\section{Indistinguishability of a dephased emitter with Purcell enhancement}

\paragraph{Three-level model.}
An erbium ion in a silicon nanobeam cavity is modelled by an excited level $e$, a ground level $g$ and a level $s$ that collects all other decay. The cavity is resonant with the line $e\to g$ at 1536 nm. Without the cavity, $e$ decays at the total rate $\Gamma_0$, of which a fraction $f$ goes through this line. The Purcell factor $F$ is the emission rate into the cavity mode divided by the free rate $f\Gamma_0$ of the line. Decay into all other modes is taken as unchanged, and coupling is weak, so that the cavity field follows the emitter without delay. The decay rate of $e$ is then
\begin{equation}
\Gamma=f\Gamma_0(1+F)+(1-f)\Gamma_0=\Gamma_0(1+fF).
\end{equation}

Dephasing enters as random sign flips of the amplitude of $e$, which occur independently at rate $r$. With $s(t)=\pm1$ the accumulated sign, the Poisson distribution of the number of flips gives
\begin{equation}
\langle s(t)s(t')\rangle=e^{-r\tau}\sum_{n=0}^{\infty}\frac{(-r\tau)^n}{n!}=e^{-2r\tau},\qquad \tau=|t-t'|.
\end{equation}
The coherence between $e$ and $g$ therefore decays at the rate $\Gamma/2+\gamma_d$, with the pure dephasing rate $\gamma_d=2r$.

\paragraph{Closed-form solution.}
The emitter is excited instantly at $t=0$. In the frame rotating at the line frequency, a photon found in the cavity output has the normalised amplitude
\begin{equation}
\psi(t)=\sqrt{\Gamma}\,e^{-\Gamma t/2}s(t),\qquad t\ge0 .
\end{equation}
Two such photons, $\psi$ and $\varphi$, with equal line frequencies and independent flip histories, enter the two ports of a balanced beam splitter simultaneously. The amplitude for one photon in each output, at times $t$ and $t'$, is $[\psi(t)\varphi(t')-\varphi(t)\psi(t')]/2$. Integrating its squared modulus over both times and averaging over the flips gives the coincidence probability $(1-V)/2$, with the visibility
\begin{equation}
V=\int_0^\infty\!\!\int_0^\infty |\langle\psi(t)\psi^*(t')\rangle|^2\,dt\,dt'
=\Gamma^2\int_0^\infty\!\!\int_0^\infty e^{-\Gamma(t+t')-2\gamma_d|t-t'|}\,dt\,dt'.
\end{equation}
The halves $t>t'$ and $t<t'$ contribute equally. With $u$ the earlier time and $\tau$ the delay,
\begin{equation}
V=2\Gamma^2\int_0^\infty e^{-2\Gamma u}\,du\int_0^\infty e^{-(\Gamma+2\gamma_d)\tau}\,d\tau
=\frac{\Gamma}{\Gamma+2\gamma_d}.
\end{equation}

\paragraph{Comparison with the general statement.}
Let a random phase $\phi(t)$ with stationary increments replace the flips, and let $C(\tau)=\langle e^{-i[\phi(t+\tau)-\phi(t)]}\rangle$. The same integration over the earlier time gives
\begin{equation}
V=\Gamma\int_0^\infty e^{-\Gamma\tau}|C(\tau)|^2\,d\tau .
\end{equation}
Every such process with $|C(\tau)|=e^{-\gamma_d\tau}$ yields $V=\Gamma/(\Gamma+2\gamma_d)$, the value found for sign flips.

\paragraph{Numbers.}
The model parameters are assumed: $\Gamma_0=$ 5 ms$^{-1}$, $f=$ 0.25, $F=$ 80 and $r=$ 5 ms$^{-1}$. They give $\gamma_d=$ 10 ms$^{-1}$ and $\Gamma=$ 105 ms$^{-1}$. Numerical integration of the double integral gives $V=$ 0.8400, and the closed form gives 0.8400. With $F=0$ the visibility is 0.200.

Solving the closed form for the Purcell factor gives
\begin{equation}
F=\frac1f\left[\frac{2\gamma_d}{\Gamma_0}\frac{V}{1-V}-1\right].
\end{equation}
A target visibility of 0.9 thus requires $F=$ 140 in this model.

How much Purcell enhancement does the target visibility require when the flip rate changes? The closed form for $V$ is plotted against $F$ at fixed $\Gamma_0=$ 5 ms$^{-1}$ and $f=$ 0.25, for the assumed $r=$ 5 ms$^{-1}$ and for flip rates five times smaller and four times larger. The curve for the smallest rate crosses the target at a much lower $F$ than the one for the assumed rate, while the curve for the largest rate stays below the target over the whole range shown.

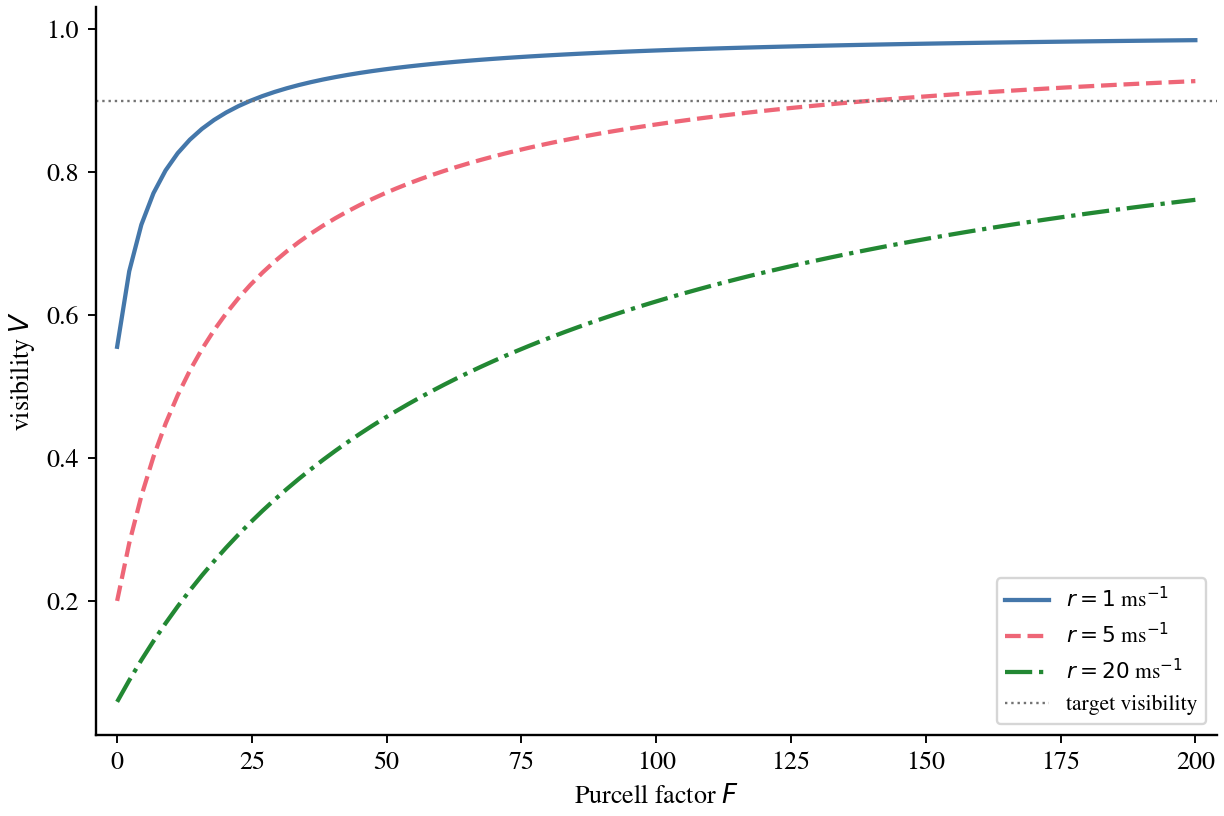

